\section*{The instrument line shape of a Fourier-transform spectrometer}

A Fourier-transform spectrometer splits a beam of light in two, delays one part, recombines the parts and records the power as a function of the delay. The spectrum is computed from this record. The \emph{instrument line shape} (ILS) is the profile that the computation returns for a single line of zero width and unit power. We derive it in three stages: for a record of finite length, for a record multiplied by a triangular weight, and for a beam that fills a cone of directions.

\subsection*{Premises and conventions}

The wavenumber $s=1/\lambda$ is the reciprocal of the vacuum wavelength and contains no factor $2\pi$. The optical path difference for a ray along the axis is $x$. We write $\operatorname{sinc}u=(\sin u)/u$, with $\operatorname{sinc}0=1$. Line widths are full widths at half maximum (FWHM), and side-lobe heights are signed fractions of the central peak. The results hold under the following premises.

\begin{enumerate}
\item The instrument is a Michelson interferometer in vacuum. Its plane mirrors are perpendicular to the axes of their arms, and light of each direction is treated as a plane wave. Moving one mirror a distance $d$ from the position of equal arms gives $x=2d$.
\item The two beams reach the detector with equal amplitudes, and they are in phase at $x=0$ for every wavenumber and direction.
\item Light of different wavenumbers or directions is mutually incoherent, so that the powers add. The detector is linear and free of noise.
\item The spectrum $B(s)$, defined as the power per unit wavenumber that reaches the detector at $x=0$, has a finite integral and is constant during the scan. It includes the source, the optics and the transmission of the sample.
\item The power is recorded for every $x$ from $-L$ to $L$, where $L$ is the maximum path difference.
\item The beam fills a circular cone about the axis, with the same power per unit solid angle in every direction inside the cone.
\end{enumerate}

We begin with the limit of a vanishing cone, in which the light travels along the axis.

\subsection*{From the interferogram to the spectrum}

A path difference $x$ gives light of wavenumber $s$ a phase difference $2\pi sx$. By premise 2, the detected power relative to its value at $x=0$ is
\begin{equation}
\frac14\left|1+e^{2\pi i sx}\right|^2=\frac12\left[1+\cos(2\pi sx)\right].
\label{eq:twobeam}
\end{equation}
By premise 3, the total power $P(x)$ is the integral of this factor times $B(s)$. In particular, $P(0)$ is the integral of $B$. Subtracting the constant part defines the \emph{interferogram},
\begin{equation}
I(x)=2P(x)-P(0)=\int_0^\infty B(s')\cos(2\pi s'x)\,ds'.
\label{eq:interferogram}
\end{equation}

The computed spectrum $S(s)$ is defined as the cosine transform of the available record,
\begin{equation}
S(s)=2\int_{-L}^{L}A(x)\,I(x)\cos(2\pi sx)\,dx .
\label{eq:transform}
\end{equation}
Here $A(x)$ is a weight of our choice. We require it to be even, continuous and piecewise smooth on the recorded interval, with $A(0)=1$, and we set it to zero outside that interval.

Insert Eq.~\eqref{eq:interferogram} into Eq.~\eqref{eq:transform}. The two integrations may be exchanged, because $B$ is integrable and the other factors are bounded on a finite interval of $x$. The identity $2\cos a\cos b=\cos(a-b)+\cos(a+b)$ then gives
\begin{equation}
S(s)=\int_0^\infty B(s')\left[f(s-s')+f(s+s')\right]ds',
\label{eq:convolution}
\end{equation}
where
\begin{equation}
f(\Delta)=\int_{-L}^{L}A(x)\cos(2\pi\Delta x)\,dx .
\label{eq:ils}
\end{equation}

For a line of unit power and zero width at $s_0$, Eq.~\eqref{eq:convolution} becomes $S(s)=f(s-s_0)+f(s+s_0)$. The first term is the ILS, a function of the offset $\Delta$ from the line centre. The second is a mirror term centred at $-s_0$; we bound it below for each weight and leave it out of the line shape.

Since $A$ is even, $f$ is its Fourier transform, and $f$ is even too. The Fourier inversion theorem, applied at $x=0$ where $A$ is continuous, gives
\begin{equation}
\int_{-\infty}^{\infty}f(\Delta)\,d\Delta=A(0)=1 .
\label{eq:area}
\end{equation}
The weight therefore redistributes the signal of a line without changing its area. The ILS has the dimension of a length, the reciprocal of a wavenumber.

\subsection*{Truncation at the maximum path difference}

Using the record as it stands means taking $A=1$ for $|x|\le L$. This rectangular weight is called a boxcar. Equation~\eqref{eq:ils} integrates directly to
\begin{equation}
f_{\mathrm B}(\Delta)=\frac{\sin(2\pi\Delta L)}{\pi\Delta}
=2L\operatorname{sinc}(2\pi\Delta L).
\label{eq:boxcar}
\end{equation}
The peak height is $2L$, and the zeros lie at $\Delta=n/(2L)$ for nonzero integers $n$.

To find the width, put $u=2\pi\Delta L$. The function $\operatorname{sinc}u$ falls monotonically from 1 to 0 between $u=0$ and $u=\pi$, and beyond $\pi$ its magnitude is below $1/\pi$. The equation $\operatorname{sinc}u=1/2$ thus has one positive root, which is $u_h=1.895$. The half-maximum points lie at $\Delta=\pm u_h/(2\pi L)$, so the FWHM is
\begin{equation}
\Gamma_{\mathrm B}=\frac{u_h}{\pi L}=0.603/L .
\label{eq:widthB}
\end{equation}

The side lobes are the extrema away from the centre. Setting the derivative $(u\cos u-\sin u)/u^2$ to zero gives $\tan u=u$, whose first positive root is $u_1=4.493$. At this root $\sin u_1=u_1\cos u_1$, so the relative height of the first side lobe is
\begin{equation}
\operatorname{sinc}u_1=\cos u_1=-21.7\,\% .
\label{eq:lobeB}
\end{equation}
It lies at $|\Delta|=0.715/L$. Its relative height does not contain $L$: a longer scan narrows the line and draws the side lobes inward, but leaves them the same fraction of the peak.

For the mirror term, $|\sin|\le1$ and $s_0>0$ give $|f_{\mathrm B}(s+s_0)|\le1/(\pi s)$. At a positive wavenumber $s$ it is therefore at most $1/(2\pi sL)$ of the peak height.

\subsection*{Triangular apodisation}

\emph{Apodisation} is the use of a weight that decreases toward the ends of the record. Take the triangle $A(x)=1-|x|/L$ and abbreviate $k=2\pi\Delta$. Integrate Eq.~\eqref{eq:ils} by parts. The boundary term vanishes, because the sine is zero at $x=0$ and the weight is zero at $x=L$:
\begin{equation}
2\int_0^L\left(1-\frac{x}{L}\right)\cos kx\,dx
=\frac{2}{kL}\int_0^L\sin kx\,dx
=\frac{2(1-\cos kL)}{k^2L}.
\label{eq:parts}
\end{equation}
With $1-\cos kL=2\sin^2(kL/2)$ this becomes
\begin{equation}
f_{\mathrm T}(\Delta)=L\operatorname{sinc}^2(\pi\Delta L).
\label{eq:triangle}
\end{equation}
This profile is nowhere negative. Its peak height is $L$, half that of Eq.~\eqref{eq:boxcar}, and its zeros lie at $\Delta=n/L$, twice as far apart.

Put $v=\pi\Delta L$. Half maximum requires $\operatorname{sinc}v=1/\sqrt2$, with the positive root $v_h=1.392$. Hence
\begin{equation}
\Gamma_{\mathrm T}=\frac{2v_h}{\pi L}=0.886/L .
\label{eq:widthT}
\end{equation}
The maxima of $\operatorname{sinc}^2v$ lie at the extrema of $\operatorname{sinc}v$. The first side lobe is therefore at $v=u_1$, or $|\Delta|=1.43/L$, and its relative height is
\begin{equation}
\cos^2u_1=+4.7\,\% .
\label{eq:lobeT}
\end{equation}

The envelope of the side lobes now falls as $1/\Delta^2$ instead of $1/|\Delta|$, and the mirror term is at most $1/(\pi sL)^2$ of the peak. The price of the lower side lobes is a line wider by the factor $\Gamma_{\mathrm T}/\Gamma_{\mathrm B}=1.47$.

\subsection*{The circular aperture}

Place a circular aperture of radius $r$ on the axis, in the focal plane of an ideal collimating lens of focal length $\ell$. Each point of the aperture produces a plane wave, and the directions fill a cone of half-angle $\theta_m$ with $\tan\theta_m=r/\ell$. The ring between the angles $\theta$ and $\theta+d\theta$ has the solid angle $d\Omega=2\pi\sin\theta\,d\theta$, so the whole cone has
\begin{equation}
\Omega=2\pi(1-\cos\theta_m)=4\pi\sin^2(\theta_m/2).
\label{eq:solid}
\end{equation}

Seen from the detector, the two mirrors are parallel planes a distance $d$ apart. They return two copies of the incident wave, displaced from each other by $2d=x$ along the axis. The phase difference is this displacement times the axial component of the wave vector. For wavenumber $s_0$ and angle $\theta$ it equals $2\pi s_0x\cos\theta$. Comparison with Eq.~\eqref{eq:twobeam} shows that the inclined wave gives the same signal as an axial wave of the apparent wavenumber
\begin{equation}
s'=s_0\cos\theta .
\label{eq:apparent}
\end{equation}

By premise 6, a ring carries the fraction $d\Omega/\Omega$ of the power. It covers the interval $|ds'|=s_0\sin\theta\,d\theta=s_0\,d\Omega/(2\pi)$ of apparent wavenumber. The fraction of the power per unit apparent wavenumber is the quotient, $2\pi/(s_0\Omega)$, which is independent of $\theta$. The line is thus spread evenly from $s_0\cos\theta_m$ to $s_0$. This is a boxcar in wavenumber, of unit area, whose width $w$ and centre $s_c$ follow from Eq.~\eqref{eq:solid}:
\begin{equation}
w=\frac{s_0\Omega}{2\pi},\qquad
s_c-s_0=-\frac{w}{2}=-\frac{s_0\Omega}{4\pi}.
\label{eq:aperture}
\end{equation}
No small-angle expansion has been used. The shift is proportional to $s_0$, so dividing the wavenumber axis by $1-\Omega/(4\pi)$ restores the centres of all lines at once.

Inserting this boxcar into Eq.~\eqref{eq:interferogram}, and writing the resulting difference of two sines as a product, gives
\begin{equation}
I(x)=\frac1w\int_{s_c-w/2}^{s_c+w/2}\cos(2\pi s'x)\,ds'
=\operatorname{sinc}(\pi wx)\cos(2\pi s_cx).
\label{eq:envelope}
\end{equation}
The aperture thus shifts the fringe frequency to $s_c$ and multiplies the fringes by an envelope that acts as a further weight.

\subsection*{The complete line shape}

Measure the offset from the shifted centre, $\Delta=s-s_c$. The complete ILS, $F$, follows either from Eq.~\eqref{eq:ils} with the envelope included in the weight, or from Eq.~\eqref{eq:convolution} with the boxcar as the spectrum:
\begin{equation}
F(\Delta)=\int_{-L}^{L}A(x)\operatorname{sinc}(\pi wx)\cos(2\pi\Delta x)\,dx
=\frac1w\int_{\Delta-w/2}^{\Delta+w/2}f(t)\,dt .
\label{eq:complete}
\end{equation}
The first form shows that $F$ is even and, by Eq.~\eqref{eq:area}, has unit area. The shift in Eq.~\eqref{eq:aperture} is therefore the same for every $L$ and every admissible weight.

The second form can be integrated with the sine integral $\operatorname{Si}(z)=\int_0^z\operatorname{sinc}u\,du$. Define $v_\pm=\pi L(\Delta\pm w/2)$. For the boxcar weight, the substitution $u=2\pi Lt$ gives
\begin{equation}
F_{\mathrm B}(\Delta)=\frac{\operatorname{Si}(2v_+)-\operatorname{Si}(2v_-)}{\pi w}.
\label{eq:fullB}
\end{equation}
For the triangular weight, the substitution $v=\pi Lt$ gives
\begin{equation}
F_{\mathrm T}(\Delta)=\frac{G(v_+)-G(v_-)}{\pi w},\qquad
G(v)=\operatorname{Si}(2v)-\frac{\sin^2v}{v}.
\label{eq:fullT}
\end{equation}
Indeed, on differentiating $G$ the two terms $(\sin 2v)/v$ cancel and leave $\operatorname{sinc}^2v$. As functions of $\Delta L$, both shapes are set by the dimensionless number $q=wL$.

Equation~\eqref{eq:fullB} also determines which aperture gives the largest signal at the line centre with the boxcar weight. At fixed power per unit solid angle, the power of a line is proportional to $\Omega=2\pi q/(s_0L)$, while $F_{\mathrm B}(0)=2L\operatorname{Si}(\pi q)/(\pi q)$. The signal is therefore proportional to
\begin{equation}
\Omega F_{\mathrm B}(0)=\frac{4}{s_0}\operatorname{Si}(\pi q).
\label{eq:signal}
\end{equation}
The derivative of $\operatorname{Si}(\pi q)$ is $\sin(\pi q)/q$, which first changes sign at $q=1$. This maximum is the highest, because the successive lobes of the sinc function alternate in sign and shrink. The signal is thus largest at
\begin{equation}
\Omega_*=\frac{2\pi}{s_0L},
\label{eq:best}
\end{equation}
where the first zero of the envelope in Eq.~\eqref{eq:envelope} falls at the end of the scan.

\subsection*{Numerical illustration: an oxygen band in solar absorption}

Sunlight that has passed through O$_2$ is analysed at the given band wavenumber $s_0=7880$~cm$^{-1}$ with $L=45$~cm. We assume a model absorption line of zero width at $s_0$ and a cone of half-angle 1.5~mrad; the results are those of this model. Equation~\eqref{eq:complete} contains no property of the source or the absorber, so the same figures apply to a line at this wavenumber in a process gas measured against a lamp.

Equation~\eqref{eq:convolution} is linear in $B$. A line that removes the power $p$ from the beam therefore subtracts $pF$ from the computed spectrum of the source, and a negative side lobe appears as an overshoot above that spectrum. At the line, the mirror term is at most 0.45 parts per million of the peak of $f$, for either weight.

Equation~\eqref{eq:solid} gives $\Omega=$~7.07~$\mu$sr. By Eq.~\eqref{eq:aperture}, the aperture boxcar has the width $w=$~0.00886~cm$^{-1}$, and the line moves down by 0.00443~cm$^{-1}$, or 0.562 parts per million. Then $q=0.399$, and the fringe envelope at the end of the scan is $\operatorname{sinc}(\pi q)=0.758$.

In the table, the axial rows follow from Eqs.~\eqref{eq:boxcar} and \eqref{eq:triangle}. The rows for the cone follow from locating the half-maximum points and first side lobes of Eqs.~\eqref{eq:fullB} and \eqref{eq:fullT} numerically.

\begin{center}
\begin{tabular}{llccc}
\hline
Weight & Beam & Peak (cm) & FWHM (cm$^{-1}$) & First side lobe (\%) \\
\hline
Boxcar & axial & 90.0 & 0.0134 & $-21.7$ \\
Boxcar & cone & 82.5 & 0.0140 & $-17.9$ \\
Triangle & axial & 45.0 & 0.0197 & $+4.7$ \\
Triangle & cone & 43.1 & 0.0204 & $+4.3$ \\
\hline
\end{tabular}
\end{center}

For both weights the cone lowers the peak, widens the line and reduces the first side lobe. With the boxcar weight the FWHM grows by 4.2\,\%, while the shift amounts to 32\,\% of the resulting FWHM. The widths do not add in quadrature: $(\Gamma_{\mathrm B}^2+w^2)^{1/2}$ is 0.0161~cm$^{-1}$, larger than the tabulated 0.0140~cm$^{-1}$.

The plot below shows the four line shapes of the table against the offset $s-s_0$ from the true line position, for $s_0=7880$~cm$^{-1}$, $L=45$~cm and a cone of half-angle 1.5~mrad. The triangular weight replaces the large, alternating side lobes of the boxcar by small positive ones, at the price of a lower and wider peak. The cone moves both profiles to the same centre $s_c$, which lies 0.00443~cm$^{-1}$ below $s_0$, and changes their shapes only slightly.

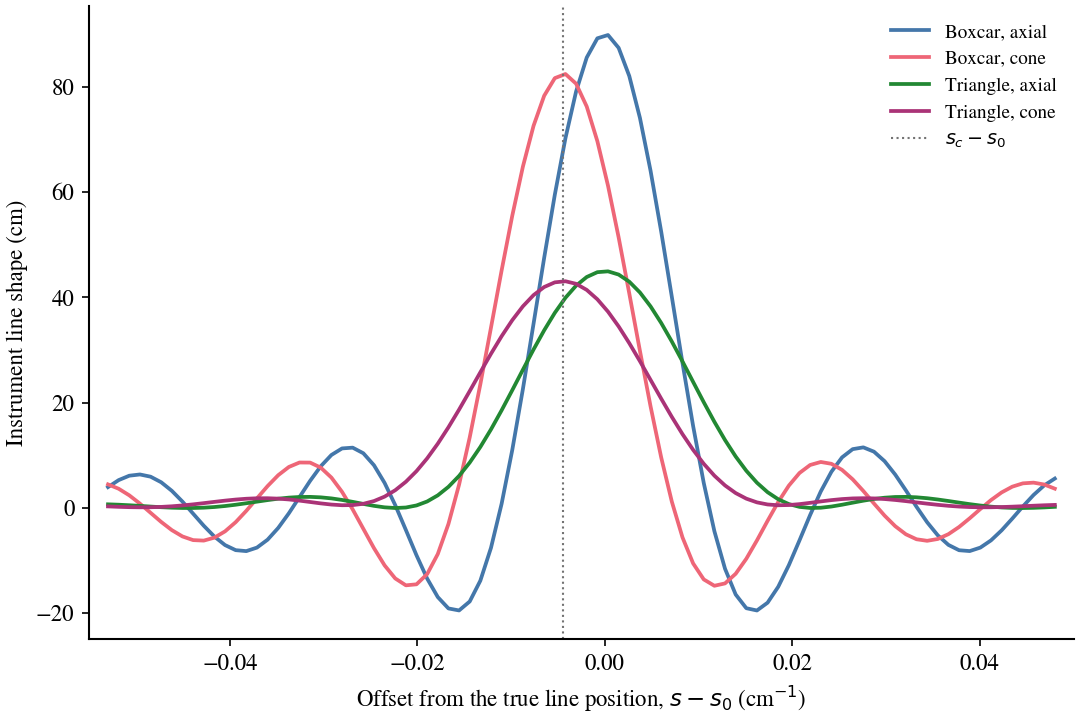

Equation~\eqref{eq:best} gives $\Omega_*=$~17.7~$\mu$sr, a half-angle of 2.37~mrad. The assumed cone is narrower, and by Eq.~\eqref{eq:signal} it delivers 62\,\% of the largest signal at the line centre, at a resolving power $s_0/\mathrm{FWHM}$ of 5.64 × 10⁵.